# Accelerator coverage under leveller deactivation: SPS with Janus Green B on copper

## Problem

I model a flat copper surface of constant area with a fixed number of equivalent sites. Each site is vacant, holds accelerator (SPS) or holds leveller (Janus Green B, JGB). Bath composition and potential are fixed, and each step changes a single site with a rate constant independent of the other sites, so every step is first order in coverage. The assumed rate constants of this model are:

| Step | Symbol | Value / s$^{-1}$ |
|---|---|---|
| SPS fills a vacancy | $A$ | 0.20 |
| JGB fills a vacancy | $L$ | 0.05 |
| JGB replaces adsorbed SPS | $R$ | 0.02 |
| JGB leaves, freeing its site | $d$ | 0.01 |

I want

1. the steady SPS coverage $\theta_A$;
2. the factor by which slow JGB removal amplifies the antagonism;
3. the value of $d$ that gives $\theta_A = 1/2$, with the other constants unchanged.

## Solution

**Balances.** With the vacant fraction $\theta_v = 1-\theta_A-\theta_L$,

$$\frac{d\theta_A}{dt} = A\theta_v - R\theta_A,\qquad \frac{d\theta_L}{dt} = L\theta_v + R\theta_A - d\,\theta_L .$$

Replacement appears in both lines because it turns an SPS site directly into a JGB site.

**Steady state.** The first balance gives $\theta_v = R\theta_A/A$. I put this into the second:

$$\theta_L = \frac{L\theta_v + R\theta_A}{d} = \frac{R(A+L)}{A\,d}\,\theta_A .$$

The three fractions sum to one, hence

$$\boxed{\theta_A = \frac{A}{A + R + R(A+L)/d}}$$

**Approach to it.** The balances are linear, $\dot{\boldsymbol\theta} = \mathbf b - M\boldsymbol\theta$, with

$$M=\begin{pmatrix}A+R & A\\ L-R & L+d\end{pmatrix},\qquad \det M = d(A+R)+R(A+L).$$

For positive rate constants the trace and determinant of $M$ are both positive. Both eigenvalues therefore have positive real parts, and every initial coverage relaxes to the boxed result.

**1. Coverage.** The terms of the denominator are

- $A$ = 0.20 s$^{-1}$
- $R$ = 0.02 s$^{-1}$
- $R(A+L)/d$ = 0.500 s$^{-1}$

Their sum is 0.720 s$^{-1}$. Dividing $A$ by it, I get $\theta_A$ = 0.278. The other fractions are $\theta_L$ = 0.694 and $\theta_v$ = 0.0278.

As a check on the vacancies, they are filled at $(A+L)\theta_v$ = 0.00694 s$^{-1}$ and created at $d\,\theta_L$ = 0.00694 s$^{-1}$.

**2. Amplification.** I rewrite the result as the ratio of sites without SPS to sites with it:

$$\frac{1-\theta_A}{\theta_A} = \frac{R}{A}\left(1+\frac{A+L}{d}\right).$$

For $d\to\infty$ the bracket is 1 and $\theta_A \to A/(A+R)$ = 0.909. At the stated $d$ the bracket is 26, so this ratio is 26 times its fast-removal value. The amplification is strong when $d \ll A+L$: a replaced SPS site stays blocked until its JGB leaves.

**3. Half coverage.** Setting $\theta_A = 1/2$ requires $A = R + R(A+L)/d$, so

$$d_{1/2} = \frac{R(A+L)}{A-R},\qquad A>R .$$

This gives $d_{1/2}$ = 0.0278 s$^{-1}$, which is 2.78 times the stated $d$.

How fast must JGB leave for SPS to hold more than half of the sites? I plot the steady coverages $\theta_A$ and $\theta_L$ against $d$, with $A$ = 0.20 s$^{-1}$, $L$ = 0.05 s$^{-1}$ and $R$ = 0.02 s$^{-1}$ held fixed. SPS passes half coverage at $d_{1/2}$ and levels off towards $A/(A+R)$ at fast removal, while JGB dominates at small $d$.

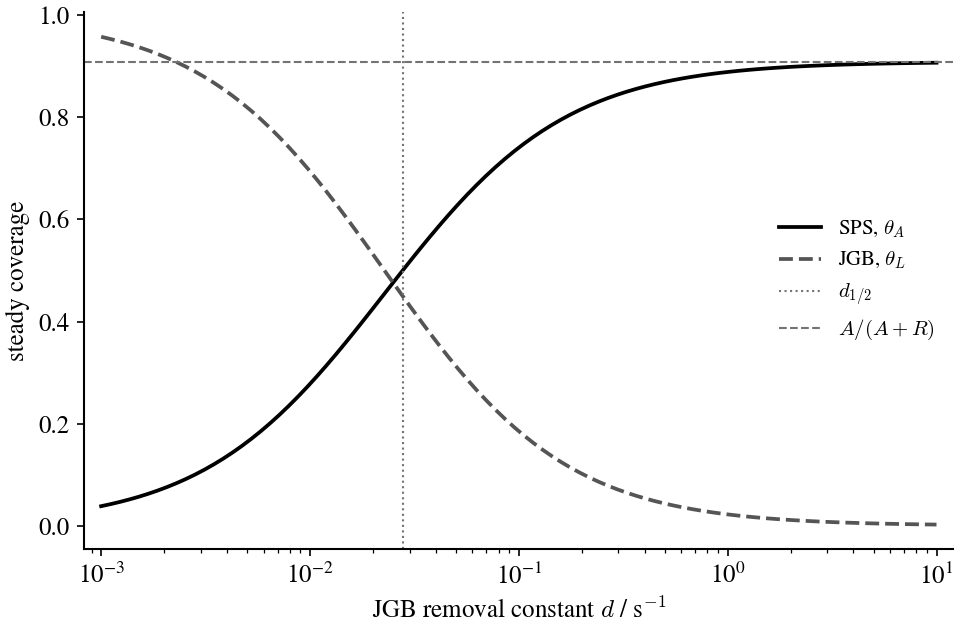

**Answers for the model:** $\theta_A$ = 0.278; amplification factor 26; $d_{1/2}$ = 0.0278 s$^{-1}$.